# Why the CO molecule swings faster at 45°

You read the red and blue curves as a physical effect: the field holds CO more tightly along 45° than along 0°. But the field has the same strength in both settings and always points along the resting molecule. In empty space, turning the whole experiment can't change the swing. What differs is the molecule's orientation relative to the integration grid, so let's follow one molecule through its swing.

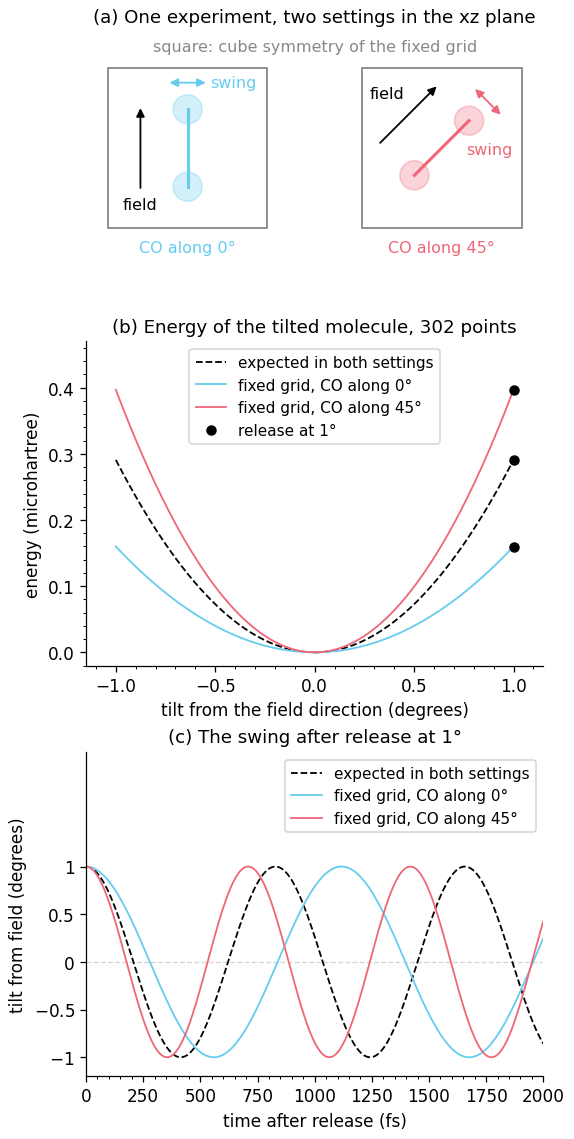

**Release.** The molecule starts at rest, tilted by 1°. Find the black dots at the right of panel (b): same tilt, three energies. The dashed curve is the field's own restoring effect, obtained with a grid that turns with the molecule. The solid curves come from a grid fixed in the laboratory. In this density-functional calculation, the exchange-correlation energy is a sum over grid points, 302 directions per radial shell. As CO tilts, its electron density moves relative to those directions, and the error of the sum changes.

**Through the middle.** At zero tilt, all the energy at the dot has become kinetic. The red molecule has about 0.40 microhartree to spend, the blue one 0.16. Their moments of inertia are equal, so their angular speeds there differ by a factor

$$\sqrt{0.40/0.16}\approx1.6.$$

You can see this in panel (c), where red cuts the zero line more steeply than blue.

**Back to the start.** Both swings are harmonic with the same amplitude, so the periods must differ by that same factor. Read the time of red's first return to +1°, multiply it by 1.6, and look for a blue crest there. The false energy has become a false frequency.

**What the grid does by itself.** Go back to the dots and subtract the dashed energy from the blue one. You get about −0.13 microhartree: tilting away from 0° *lowers* the grid's contribution. The molecule sits on top of a small artificial hill, and only the field keeps it upright. Calculations without the field confirm this: at 0° the fixed grid pushes the molecule away from its orientation. Do the same subtraction for red and the sign reverses, so at 45° the grid adds a valley to the field's own.

This also tells you how to test your own calculations. Don't turn the experiment by 90°: the grid has the symmetry of a cube, so you'd get the same curve again and might conclude that all is well. Instead, keep the orientation and repeat the swing with the grid attached to the molecular axis. Here that gives the dashed curve in both settings, and its gap from the fixed-grid curve is the false part.

The size of the effect is specific to this setup (local density approximation, def2-SVP basis, 30 radial shells per atom), and the curves describe a rigid, classical swing in the $xz$ plane only. In the larger aug-cc-pVDZ basis, the red and blue curves should nearly coincide.